DIFFUSION-LIMITED CARBON SEGREGATION FROM A NICKEL FILM

1. Problem, premises and result

I want the number of carbon atoms per unit area, Q(t), that reaches one free surface of a carbon-loaded nickel film after a quench. My case is a model foil of thickness h = 25 µm, loaded at 1000 °C and quenched to 700 °C at t = 0. I write c0 for the dissolved carbon concentration before the quench and cs for the solubility after it, both in atoms per volume, with c0 > cs and Δc = c0 − cs.

I adopt four premises.

(i) The quench is instantaneous and leaves the concentration at c0 throughout the nickel.
(ii) Carbon moves by one-dimensional Fick diffusion with a constant coefficient D, which belongs to the lower temperature. The thickness stays fixed.
(iii) For t > 0 the concentration at each free surface equals cs.
(iv) No carbon precipitates inside the nickel. Carbon that reaches a free surface stays there, and none is exchanged with the gas.

Let z be the depth below the chosen surface, and let L be the depth of the plane that no carbon crosses. In a foil with two free faces, the initial and boundary conditions are symmetric about the midplane. The solution is unique, so it has the same symmetry, the flux at the midplane vanishes, and L = h/2. In a film on a support that carbon cannot enter, the no-flux plane is the back face, and L = h.

The result to be derived is

early times: Q(t) → 2 Δc √(Dt/π)
late times: Q(t) → Δc L
crossing of the two laws: t× = πL²/(4D)

"Early" means that the ratio of Q to the stated law tends to 1 as t → 0. The crossing follows by setting the two laws equal: 2√(Dt/π) = L gives 4Dt/π = L². For the supported film this is πh²/(4D). For the foil it is πh²/(16D), and each face finally receives Δc h/2.

The layer number is ν = Q/σ, where σ is the number of carbon atoms per unit area of one graphene layer. It is an equivalent number: it counts the complete layers that the segregated carbon could form.

Both derivations start from the excess concentration u(z,t) = c(z,t) − cs, which obeys

∂u/∂t = D ∂²u/∂z²
u(z,0) = Δc for 0 < z < L
u(0,t) = 0, ∂u/∂z = 0 at z = L

Fick's flux along +z is −D ∂u/∂z. I count the flux towards the surface as positive, so

J(t) = D ∂u/∂z at z = 0, Q(t) = ∫₀ᵗ J(t′) dt′.

2. First derivation: diffusion modes

I look for products of a function of z and a function of t. The conditions at z = 0 and z = L select the spatial functions

sin(kₙz), kₙ = (2n+1)π/(2L), n = 0, 1, 2, …

because sin(0) = 0 and cos(kₙL) = 0. Inserting such a product into the diffusion equation gives the time factor exp(−Dkₙ²t).

The modes are orthogonal on 0 < z < L, and the integral of sin²(kₙz) over this interval is L/2. The coefficient of mode n in the uniform initial state is therefore

bₙ = (2/L) Δc ∫₀ᴸ sin(kₙz) dz = 2Δc/(kₙL) = 4Δc/[(2n+1)π].

The solution is

u(z,t) = Σ bₙ sin(kₙz) exp(−Dkₙ²t), n from 0 to ∞.

For t > 0 the exponentials make the differentiated series converge, so I differentiate term by term at z = 0. Since bₙkₙ = 2Δc/L for every n,

J(t) = (2DΔc/L) S(t), S(t) = Σ exp[−(2n+1)²π²Dt/(4L²)].

All terms are positive, so I may also integrate over time term by term. One term contributes

(2DΔc/L) · [1 − exp(−Dkₙ²t)]/(Dkₙ²) = 8ΔcL [1 − exp(−Dkₙ²t)]/[(2n+1)²π²].

The sum of 1/(2n+1)² over all n is π²/8. This gives

Q(t) = Δc L {1 − Σ 8/[(2n+1)²π²] · exp[−(2n+1)²π²Dt/(4L²)]}.

Late times. The weights 8/[(2n+1)²π²] are positive and add up to 1, and no exponential exceeds the one with n = 0. Hence

0 < 1 − Q(t)/(ΔcL) ≤ exp[−π²Dt/(4L²)].

The right side tends to zero as t → ∞, so Q tends to ΔcL from below.

Early times. I set a = π²Dt/(4L²) and g(x) = exp(−x²). Then

2√a S = Σ 2√a · g((2n+1)√a).

This is the midpoint sum for the integral of g from 0 to ∞, with cells of width 2√a. The integral equals √π/2. Since g decreases, the error in each cell is at most the cell width times the drop of g across the cell. The drops add up to g(0) = 1, so the total error is at most 2√a:

|2√a S − √π/2| ≤ 2√a, hence |S − √π/(4√a)| ≤ 1.

With √a = π√(Dt)/(2L), the leading term of S is L/[2√(πDt)]. Multiplication by 2DΔc/L gives

|J(t) − Δc √(D/(πt))| ≤ 2DΔc/L.

I integrate from 0 to t, using ∫₀ᵗ dt′/√t′ = 2√t:

|Q(t) − 2Δc √(Dt/π)| ≤ 2DΔc t/L.

Relative to the early law, this bound is √(πDt)/L. It tends to zero as t → 0, which proves the early law. Together with the late limit it gives the crossing t× = πL²/(4D).

3. Second derivation: Laplace transform

I start again from the diffusion problem of section 1 and use no modes. Let

ū(z,s) = ∫₀^∞ exp(−st) u(z,t) dt, s > 0.

Integration by parts turns ∂u/∂t into sū − Δc. The diffusion equation becomes an ordinary differential equation in z:

D ū″ − s ū = −Δc, ū(0) = 0, ū′(L) = 0.

With q = √(s/D), a particular solution is Δc/s. The homogeneous solution with zero slope at z = L is proportional to cosh[q(L − z)]. The condition at z = 0 fixes its factor:

ū(z,s) = (Δc/s) {1 − cosh[q(L − z)]/cosh(qL)}.

Its slope at z = 0 is (Δc/s) q tanh(qL). The transform of the flux is D times this slope:

J̄(s) = Δc √(D/s) tanh(qL).

Early times. For y > 0 the hyperbolic tangent has the expansion

tanh y = (1 − e^(−2y))/(1 + e^(−2y)) = 1 + 2 Σ (−1)^m e^(−2my), m from 1 to ∞.

I insert y = L√(s/D) and invert each term with the transform pair

exp(−k²/(4t))/√(πt) ↔ exp(−k√s)/√s, k ≥ 0.

Here k = 2mL/√D, so k²/(4t) = m²L²/(Dt). The transforms of the absolute values of the terms have a finite sum for every s > 0, so sum and time integral may be interchanged. By the uniqueness of the Laplace transform for functions continuous at t > 0,

J(t) = Δc √(D/(πt)) {1 + 2 Σ (−1)^m exp[−m²L²/(Dt)]}.

The sum alternates in sign, starts with a negative term, and its terms decrease in magnitude. The brace therefore lies between 1 − 2 exp[−L²/(Dt)] and 1. The exponential grows with t, so during the integration from 0 to t I may replace it by its final value:

0 < 1 − Q(t)/[2Δc √(Dt/π)] ≤ 2 exp[−L²/(Dt)].

The right side tends to zero as t → 0. This is the early law, and the left inequality shows that Q stays below it at every t > 0.

Late times. The maximum principle for the diffusion equation gives u ≥ 0 inside the nickel. Since u = 0 at the surface, the slope there cannot be negative, so J(t) ≥ 0. As s decreases to zero, exp(−st) J(t) rises monotonically to J(t), and the monotone convergence theorem gives

Q(∞) = ∫₀^∞ J dt = lim J̄(s) for s → 0.

I rewrite the transform as J̄(s) = ΔcL · tanh(qL)/(qL). Since tanh(y)/y → 1 as y → 0, the limit is ΔcL. Equating this with the early law gives t× = πL²/(4D) once more.

4. Comparison at the crossing

The mode series puts Q below ΔcL, and the Laplace route puts it below 2Δc√(Dt/π). At the crossing both bounds have the same value. There Dt/L² = π/4, and the mode series gives

Q(t×)/(ΔcL) = 0.8833.

Integrating the flux from the second derivation up to the same time gives 0.8833. The complete solution at t× thus lies 11.7 percent below the point where the two laws meet. This percentage contains no material parameter, because Q/(ΔcL) depends on time through Dt/L² alone.

The plot below shows Q/(ΔcL) from the mode series against √(Dt)/L, together with the two limiting laws; in these scaled quantities no material parameter remains to be fixed. The early law is a straight line on this axis. The complete solution first follows it, bends away below it as the crossing approaches, and then nears the late law from below.

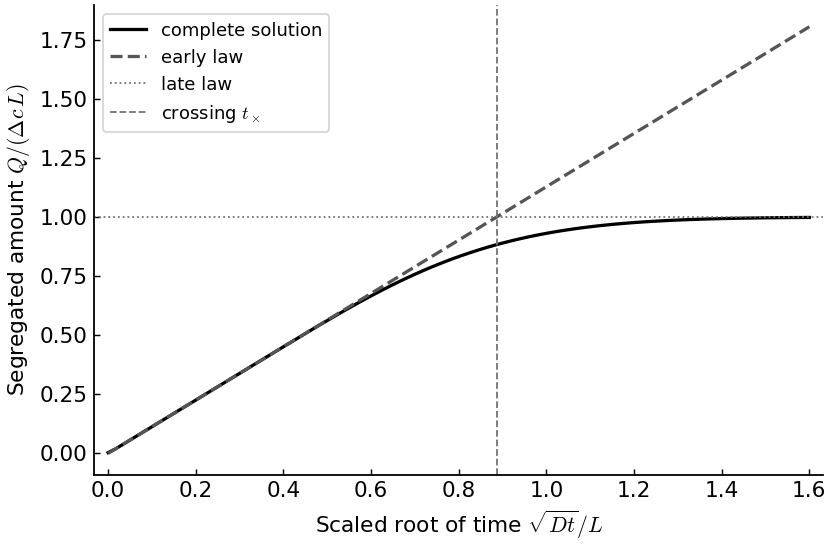

5. Numbers for the foil

For the model foil I use these assumed parameters:

c0 = 10²¹ cm⁻³ (assumed)
cs = 4 × 10²⁰ cm⁻³ (assumed)
D = 3 × 10⁻⁹ cm²/s at the lower temperature (assumed)
σ = 3.8 × 10¹⁵ cm⁻² (assumed)

Both faces are free, so L = h/2 = 12.5 µm. The final amount per face is ΔcL = 7.50 × 10¹⁷ cm⁻², which corresponds to ν = 197 layers. The crossing time is t× = 409 s.

I compare the early law with the complete mode series at three times:

t = 10 s: early law 30.9 layers, complete solution 30.9 layers
t = 100 s: early law 97.6 layers, complete solution 97.5 layers
t = 1000 s: early law 309 layers, complete solution 196 layers

The first two times lie before the crossing and the third lies after it. At 100 s the bound from the second derivation allows the complete solution to lie at most 1.09 percent below the early law. At 1000 s the early law exceeds the available carbon, so the saturation value replaces it as the estimate.

Solving the early law for time gives

t(ν) = π(νσ)²/(4DΔc²).

On this branch, twice the layer number takes four times as long. For ten layers the formula gives 1.05 s. The thickness has dropped out: it enters through the saturation value and the crossing time.

If I close one face of the same foil to carbon, L becomes h. The remaining free face then receives twice the final amount, and its crossing time is four times as long. The early law at that face is unchanged.

6. What each route assumes

Both routes use premises (i) to (iv). Linearity enters through the constant D, and the uniform start enters through Δc. Neither route needs a numerical value of D for the final amount. That amount also follows from a carbon balance: the region of depth L starts with c0L atoms per unit area and ends with csL, and the difference has left through its one open face.

The mode route assumes in addition:

– The sine functions are complete on 0 < z < L, so that they represent the uniform initial state.
– L is finite, so that the modes are discrete.
– The boundary conditions do not change with time, so that each mode keeps its shape and decays with its own exponential.

It does not need the maximum principle, because every term of its flux is positive. Its early law rests on replacing a sum by an integral, with the error bounded above.

The Laplace route assumes in addition:

– The transform exists. The maximum principle secures this for u through 0 ≤ u ≤ Δc.
– The flux is determined uniquely by its transform.
– J is nonnegative, which carries the step from s → 0 to the total amount.

It does not need the completeness of a set of modes. Its early law is the first term of an expansion whose remaining terms carry the influence of the depth L.

The transform also shows which premise each law needs. Suppose I replace the no-flux plane at z = L by a plane held at c0. The condition there becomes ū(L) = Δc/s, and the surface flux becomes

J̄(s) = Δc √(D/s) coth(qL), coth y = 1 + 2 Σ e^(−2my), m from 1 to ∞.

The first term is the same as before, so the early law survives. At late times the profile becomes linear, the flux tends to DΔc/L, and Q grows without limit. The early law therefore does not depend on which of these two conditions holds at depth L, whereas saturation at ΔcL requires the closed one.